# Side heat loss and the shape of the growth interface

## Question

A silicon crystal of diameter 300 mm is pulled upward from its melt, with a hot shield around it just above the melt. Near the interface the side of the crystal loses a net heat flux $q$ = 10000 W/m², and the axial temperature gradient has the magnitude $G$ = 2.5 K/mm. The solid is a model crystal with an assumed thermal conductivity $k_s$ = 25 W/(m K).

Let $h$ be the height of the melting isotherm at the centre minus its height at the edge. Find $h$. Then predict the sign and size of its change, first by reasoning and then by calculation, when one condition is altered from this base case:

- **(a)** A hotter shield makes the side absorb an additional 4000 W/m². The emission from the side, $G$ and $k_s$ are held.
- **(b)** As in (a), but the additional absorbed flux is 14000 W/m².
- **(c)** $G$ is raised to 3 K/mm, with $q$ held.
- **(d)** The diameter is 200 mm, with $q$ and $G$ held.
- **(e)** The conductivity has the assumed value 30 W/(m K), with $q$ and the axial heat flux density $k_sG$ held.

## Solution

### Conventions and premises

The height $z$ points upward from the melt into the crystal, and $z=0$ at the edge of the interface. The radius of the crystal is $R$. The flux $q$ is positive when heat leaves the side, and $G=-\partial T/\partial z$ at $z=0$ is positive.

The premises are:

1. The temperature is steady and axisymmetric, $k_s$ is constant, and heat carried by the motion of the crystal is left out. Then $\nabla^2T=0$ in the solid.
2. Near the interface, the axial gradient is the same at all radii of a horizontal plane.
3. The interface is the isotherm $T=T_m$.

### The temperature field

Premise 2 gives $T=f(z)+g(r)$. Laplace's equation then reads

$$f''(z)=-\left(g''+\frac{g'}{r}\right).$$

The left side depends on $z$ and the right side on $r$, so both equal a constant, called $2a$. A field that is regular on the axis has $g'=-ar$. The side condition $-k_s g'(R)=q$ fixes

$$a=\frac{q}{k_sR}.$$

With $T=T_m$ at the edge point $r=R$, $z=0$, the field is

$$T=T_m-Gz+\frac{q}{k_sR}\left(z^2+\frac{R^2-r^2}{2}\right).$$

In the plane $z=0$ the centre is therefore hotter than the edge by

$$\Delta T=\int_0^R\frac{q\,r}{k_sR}\,dr=\frac{qR}{2k_s}.$$

### The deflection

Setting $T=T_m$ at $r=0$, $z=h$, and writing $u=q/(k_sG)$, gives

$$u\left(\frac hR\right)^2-\frac hR+\frac u2=0.$$

For $0<|u|<1/\sqrt2$ there are two real roots. The one at which the temperature falls upward is

$$\frac hR=\frac{1-\sqrt{1-2u^2}}{2u}=\frac u2+\frac{u^3}{4}+\dots$$

At this root $\partial T/\partial z=-G\sqrt{1-2u^2}$, which is negative; at the other root the sign is reversed. To leading order in $u$,

$$\boxed{h=\frac{qR}{2k_sG}}$$

The small parameter is $q/(k_sG)$, the ratio of the radial gradient at the side to the axial gradient. The result is the temperature excess $\Delta T$ of the centre divided by the axial gradient: one must climb by $\Delta T/G$ on the axis to reach $T_m$.

**Base case.** Here $u$ = 0.160 and $\Delta T$ = 30 K, so $h$ = 12 mm. The centre of the interface is higher than its edge.

### (a) Hotter shield

*Reasoning.* The additional absorbed radiation is subtracted from the net loss. The radial temperature difference shrinks, while the axial gradient that converts it into a height is held. The deflection must fall in proportion to $q$.

*Calculation.* The net flux becomes 6000 W/m², and

$$\delta h=\frac{R\,\delta q}{2k_sG}.$$

The change is −4.80 mm, which leaves $h$ = 7.20 mm. The centre is still higher than the edge, and the interface is flatter.

### (b) Shield hot enough to heat the side

*Reasoning.* The additional absorbed flux exceeds the original net loss. Heat now enters through the side, so the edge is hotter than the centre in a horizontal plane. The melting isotherm must be lower at the centre, and $h$ changes sign.

*Calculation.* The net flux is −4000 W/m², which gives $h$ = −4.80 mm. The change from the base case is −16.8 mm. The deflection passes through zero when the additional absorbed flux equals the original loss of 10000 W/m².

The plot below shows the isotherm $T=T_m$ of the temperature field across the crystal for the base case, (a) and (b), with the diameter held at 300 mm, $G$ at 2.5 K/mm and $k_s$ at 25 W/(m K). The interface is highest at the centre in the base case, flatter in (a), and lowest at the centre in (b).

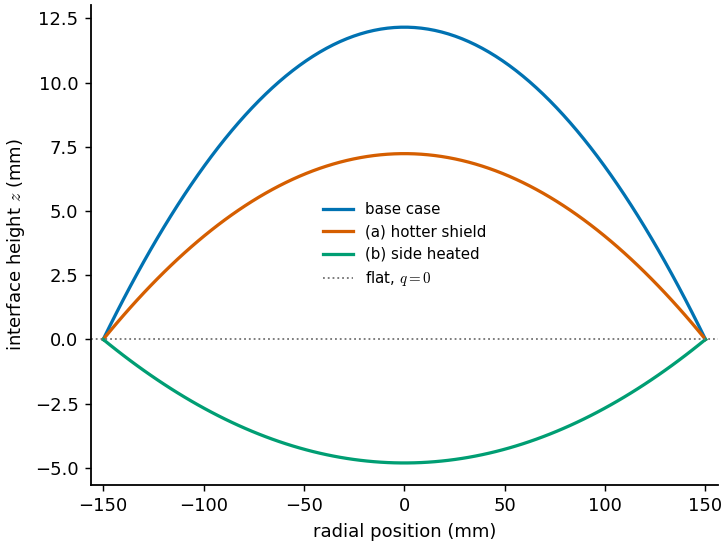

### (c) Steeper axial gradient

*Reasoning.* The side flux still sets the same $\Delta T$. With a steeper axial gradient, a shorter climb removes this excess. The deflection falls in proportion to $1/G$.

*Calculation.* The deflection is multiplied by 0.833, so $h$ = 10 mm. The change is −2 mm.

### (d) Smaller diameter

*Reasoning.* The radial gradient at the side is $q/k_s$ in magnitude and does not depend on $R$. It grows linearly from zero on the axis, so its mean is half this value. The same mean gradient acts over a shorter radius, and both $\Delta T$ and $h$ fall in proportion to $R$.

*Calculation.* The deflection is multiplied by 0.667, so $h$ = 8 mm. The change is −4 mm.

### (e) Higher conductivity at the same axial heat flux

*Reasoning.* A higher conductivity lowers the radial gradient needed to carry $q$. It also lowers the axial gradient needed to carry the held flux density $k_sG$, by the same factor. The shape of an isotherm depends on the ratio of the two gradients, so the deflection stays the same.

*Calculation.* The axial gradient falls to 2.08 K/mm and $\Delta T$ falls to 25 K. Their quotient is again $h$ = 12 mm. Had $G$ been held instead, $h$ would have fallen to 10 mm. A prediction for a change of conductivity therefore has to name the quantity that is held.

### Check against the full root

The table compares the leading-order result with the root of the quadratic equation.

| Case | $u$ | Leading-order $h$ (mm) | Full root $h$ (mm) |
|---|---:|---:|---:|
| Base | 0.160 | 12 | 12.2 |
| (a) added flux 4000 W/m² | 0.0960 | 7.20 | 7.23 |
| (b) added flux 14000 W/m² | −0.0640 | −4.80 | −4.81 |
| (c) steeper gradient | 0.133 | 10 | 10.1 |
| (d) smaller diameter | 0.160 | 8 | 8.11 |
| (e) higher conductivity, $k_sG$ held | 0.160 | 12 | 12.2 |

The series gives a relative correction of $u^2/2$ at the next order. The largest relative difference in the table is 1.3 percent; it belongs to the base case and to (d) and (e), which share its $u$. The signs and the order of the predicted deflections are the same in both columns.